# Buckling strain and amplitude of a released nanosheet

## Statement

A flat sheet of thickness $t$ is released over a span $L$ and stays clamped at source and drain. While flat it carries a uniform compressive elastic strain of magnitude $e$ along the channel. Under the premises below, the flat state has the lowest elastic energy as long as $e\le e_c$, with

$$
e_c=\frac{\pi^2t^2}{3L^2}.
$$

For $e>e_c$ the flat state is unstable, and the state of lowest energy is the buckled shape

$$
w(x)=\pm\frac{A}{2}\left(1-\cos\frac{2\pi x}{L}\right),\qquad
A=\frac{2L}{\pi}\sqrt{e-e_c},
$$

where $A$ is the magnitude of the mid-span deflection. Neither $e_c$ nor $A$ depends on the elastic modulus or on the width of the sheet.

## Premises and conventions

The coordinate $x$ runs along the channel from $0$ to $L$, and $z$ runs through the thickness from $-t/2$ to $t/2$. The displacements of the mid-plane from the flat state are $u(x)$ along the channel and $w(x)$ normal to it. A prime denotes $d/dx$. Elastic strain is positive in tension, whereas $e$ is positive in compression.

1. **Uniform sheet.** Thickness and modulus are constant, the response is linear and isotropic, and the strain of the flat sheet does not vary with $x$ or $z$.
2. **Cylindrical bending.** The displacements do not vary across the width. Stress and strain along the channel are related by one modulus $M$. For a narrow sheet with stress-free sides, $M=E$, where $E$ is Young's modulus. For a wide sheet whose elastic strain across the width is zero, $M=E/(1-\nu^2)$, where $\nu$ is Poisson's ratio.
3. **Rigid clamps.** At both ends $u=w=w'=0$.
4. **Thin sheet with small slopes.** Normals to the mid-plane remain normal to it, and the strain is kept to first order in $e$ and $u'$ and to second order in $w'$.
5. **No other loads.** Gravity, adhesion, surface stress and contact with neighbouring surfaces are left out.

Under premise 4, an element $dx$ of the mid-plane acquires the length $\sqrt{(1+u')^2+w'^2}\,dx$, which to the stated order is $(1+u'+w'^2/2)\,dx$. Adding the initial strain gives the mid-plane strain

$$
\varepsilon_m=-e+u'+\tfrac12 w'^2 ,
$$

and at height $z$ the strain is

$$
\varepsilon(x,z)=\varepsilon_m(x)-z\,w''(x).
$$

## Proof

The proof finds the minimum of the elastic energy over all admissible displacements. It first eliminates $u$, then bounds the bending energy from below by the length stored in the deflection. What remains is a quadratic function of one variable.

### Step 1: energy of the sheet

The elastic energy per unit width is the integral of $M\varepsilon^2/2$ over length and thickness. The term linear in $z$ integrates to zero, and $\int_{-t/2}^{t/2}z^2\,dz=t^3/12$. Hence

$$
U=\int_0^L\left(\frac{Mt}{2}\,\varepsilon_m^2+\frac{Mt^3}{24}\,w''^2\right)dx .
$$

The first term is the membrane energy and the second is the bending energy.

### Step 2: elimination of the displacement along the channel

Define the stored length fraction

$$
s=\frac{1}{2L}\int_0^L w'^2\,dx\ \ge 0 .
$$

It is the extra length of the deflected mid-plane divided by the span. Because $u(0)=u(L)=0$, the integral of $u'$ vanishes, so the mean of $\varepsilon_m$ over the span is $-e+s$. The integral of a square equals the contribution of the mean plus that of the deviation from the mean:

$$
\int_0^L\varepsilon_m^2\,dx=L(e-s)^2+\int_0^L\left(\varepsilon_m+e-s\right)^2dx\ \ge\ L(e-s)^2 .
$$

Equality requires $\varepsilon_m=-e+s$ at every $x$, that is, $u'=s-w'^2/2$. This choice is admissible: its integral over the span is $sL-sL=0$, so $u$ vanishes at both clamps. For a given deflection $w$, the lowest energy is therefore

$$
\frac{U}{MtL}=\frac12(e-s)^2+\frac{t^2}{24L}\int_0^L w''^2\,dx .
$$

### Step 3: lower bound on the bending energy

Let $v=w'$. The clamps impose two conditions on $v$. First, $v(0)=v(L)=0$. Second, $\int_0^L v\,dx=w(L)-w(0)=0$. For finite bending energy, $v'$ is square-integrable. The periodic continuation of $v$ with period $L$ is then continuous, and $v$ has the Fourier series

$$
v(x)=\sum_{n\ne0}c_n\,e^{2\pi i n x/L},
$$

whose term $n=0$ is absent because the mean of $v$ is zero. The Fourier coefficients of $v'$ are $(2\pi i n/L)\,c_n$. Parseval's theorem gives

$$
\int_0^L v'^2dx=L\sum_{n\ne0}\left(\frac{2\pi n}{L}\right)^2|c_n|^2
\ \ge\ \left(\frac{2\pi}{L}\right)^2L\sum_{n\ne0}|c_n|^2
=\frac{4\pi^2}{L^2}\int_0^L v^2dx ,
$$

since $n^2\ge1$ in every term. In terms of the deflection,

$$
\int_0^L w''^2dx\ \ge\ \frac{4\pi^2}{L^2}\int_0^L w'^2dx=\frac{8\pi^2}{L}\,s .
$$

Equality requires all coefficients with $|n|>1$ to vanish. Then $v=\alpha\cos(2\pi x/L)+\beta\sin(2\pi x/L)$, and $v(0)=0$ forces $\alpha=0$. Integration from $x=0$, where $w=0$, gives

$$
w(x)=\frac{\beta L}{2\pi}\left(1-\cos\frac{2\pi x}{L}\right).
$$

At $x=L/2$ this equals $\beta L/\pi$. Calling that value $\pm A$ with $A\ge0$ yields the shape in the statement.

### Step 4: minimum over the stored length

Inserting the bound of Step 3 into the energy of Step 2 gives

$$
\frac{U}{MtL}\ \ge\ f(s)=\frac12(e-s)^2+\frac{t^2}{24L}\,\frac{8\pi^2}{L}\,s
=\frac12(e-s)^2+e_c\,s,
\qquad e_c=\frac{\pi^2t^2}{3L^2}.
$$

For each $s\ge0$ the bound is attained by the cosine shape with the matching amplitude. Minimising $U$ therefore amounts to minimising $f$ over $s\ge0$. Its derivative is

$$
f'(s)=s-(e-e_c).
$$

**Case $e\le e_c$.** Here $f'(s)>0$ for every $s>0$, so the minimum lies at $s=0$. Then $w'=0$ throughout, and with $w(0)=0$ the sheet is flat.

**Case $e>e_c$.** Here $f'$ changes from negative to positive at

$$
s=e-e_c ,
$$

which is the minimum. The flat state is unstable, because along the cosine shape

$$
f(s)-f(0)=-(e-e_c)\,s+\tfrac12s^2<0\qquad\text{for }0<s<2(e-e_c),
$$

so an arbitrarily small deflection of this shape lowers the energy. At the minimum, the energy per unit width lies below that of the flat state by $MtL\,(e-e_c)^2/2$.

### Step 5: amplitude

For the cosine shape, $w'=\pm(\pi A/L)\sin(2\pi x/L)$. The mean of the squared sine over the span is $1/2$, so

$$
s=\frac{1}{2L}\,\frac{\pi^2A^2}{L^2}\,\frac{L}{2}=\frac{\pi^2A^2}{4L^2}.
$$

Setting this equal to $e-e_c$ and solving for $A\ge0$ gives

$$
A=\frac{2L}{\pi}\sqrt{e-e_c},
$$

which completes the proof. $\blacksquare$

### Check by force balance

The buckled state has the uniform mid-plane strain $-e+s=-e_c$. The axial force per unit width is therefore $N=-Mte_c$, whatever the value of $e>e_c$. Varying $w$ in the energy of Step 1, and integrating by parts with $\delta w=\delta w'=0$ at the clamps, gives the balance of normal forces

$$
\frac{Mt^3}{12}\,w''''-(N w')'=0 .
$$

With constant $N=-Mte_c$ this becomes

$$
\frac{t^2}{12}\,w''''+e_c\,w''=0 .
$$

For the cosine shape $w''''=-(2\pi/L)^2w''$. The equation is satisfied when $e_c=(t^2/12)(2\pi/L)^2=\pi^2t^2/(3L^2)$, in agreement with Step 4.

## Consequences

**Longest flat span.** Solving $e=e_c$ for the length at fixed strain gives

$$
L_c=\frac{\pi t}{\sqrt{3e}} .
$$

A sheet with $L\le L_c$ stays flat, and one with $L>L_c$ buckles.

**Amplitude in units of thickness.** Since $L=\pi t/\sqrt{3e_c}$, the amplitude can be written as

$$
A=\frac{2t}{\sqrt3}\sqrt{\frac{e}{e_c}-1}.
$$

**Sensitivity to strain.** Differentiating $A^2=(4L^2/\pi^2)(e-e_c)$ at fixed $L$ and $t$ gives

$$
\frac{dA}{de}=\frac{2L^2}{\pi^2A}.
$$

This grows without bound as $e$ approaches $e_c$ from above. Equal small differences in strain between sheets thus produce larger differences in deflection the closer the sheets are to the threshold.

**Contact with a neighbouring surface.** Let a rigid flat surface lie parallel to the undeflected sheet, at a clear distance $g$ on the side towards which the sheet bows. The deflection is largest at mid-span, so contact begins when $A=g$, at the strain

$$
e_g=e_c+\left(\frac{\pi g}{2L}\right)^2 .
$$

**Largest local compression.** Buckling reduces the mid-plane compression from $e$ to $e_c$ but adds bending strain. The curvature has its largest magnitude, $2\pi^2A/L^2$, at the clamps and at mid-span. Multiplying by $t/2$ and adding the mid-plane part gives the largest compressive strain in the sheet,

$$
e_{\max}=e_c+\frac{\pi^2tA}{L^2}
=e_c\left(1+2\sqrt3\,\sqrt{\frac{e}{e_c}-1}\right).
$$

The condition $e_{\max}>e$ reads $2\sqrt3\sqrt{e/e_c-1}>e/e_c-1$. For a buckled sheet this is equivalent to $e_c<e<13e_c$. In that range the most compressed point of the buckled sheet carries more compression than the flat sheet did.

## Numerical illustration: a long input-output channel

Consider a model sheet with span $L=$ 300 nm and thickness $t=$ 5 nm. Its compressive strain in the flat state is assumed to be $e=$ 0.2 %. A rigid flat surface lies at the clear distance $g=$ 10 nm on the side towards which the sheet bows.

The threshold is

$$
e_c=\frac{\pi^2t^2}{3L^2}=0.0914\ \%.
$$

The assumed strain exceeds it, so the sheet buckles. Equivalently, the longest flat span at this strain is $L_c=$ 203 nm, which is shorter than the channel. The mid-span deflection is

$$
A=\frac{2L}{\pi}\sqrt{e-e_c}=6.29\ \text{nm}.
$$

The largest slope of the sheet is $\pi A/L=$ 0.0659. The derived quantities are collected below.

| Quantity | Expression | Value |
|---|---|---|
| Mid-plane compression after buckling | $e_c$ | 0.0914 % |
| Largest local compression | $e_c+\pi^2tA/L^2$ | 0.437 % |
| Strain at first contact | $e_c+(\pi g/2L)^2$ | 0.366 % |

The assumed strain lies below the contact strain, so the bowed sheet stays clear of the surface. The remaining distance at mid-span is $g-A=$ 3.71 nm. The largest local compression exceeds the initial 0.2 %, although the mid-plane compression has fallen.

The plot below shows the elastic energy of the cosine shape, measured from that of the flat state, against the signed mid-span deflection for strains below, at and above the threshold, with $L=$ 300 nm and $t=$ 5 nm held fixed. Below and at $e_c$ the only minimum is the flat state. At the assumed strain of 0.2 % the flat state is a maximum between two equal minima at $\pm A$, where $A=$ 6.29 nm.

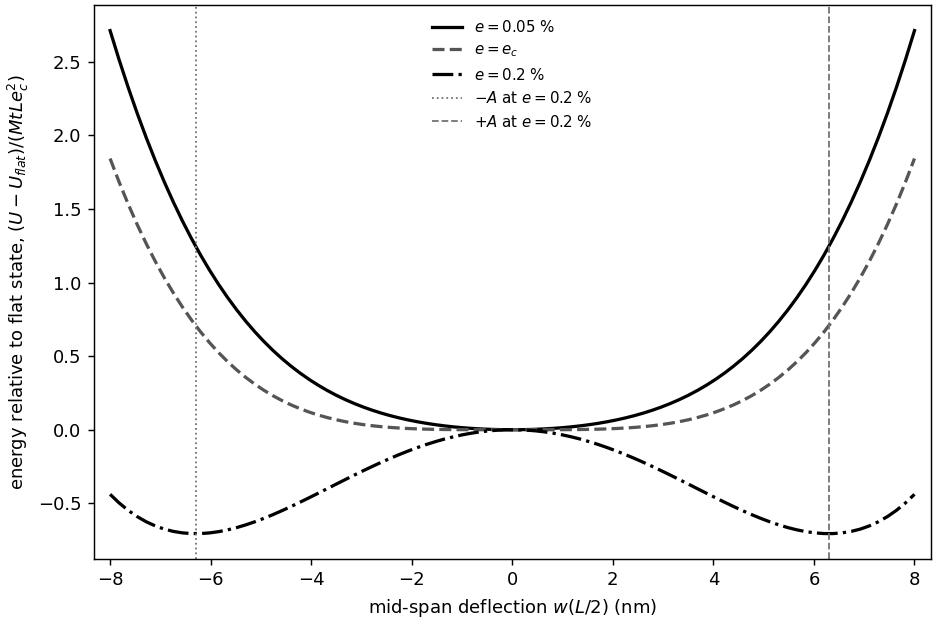

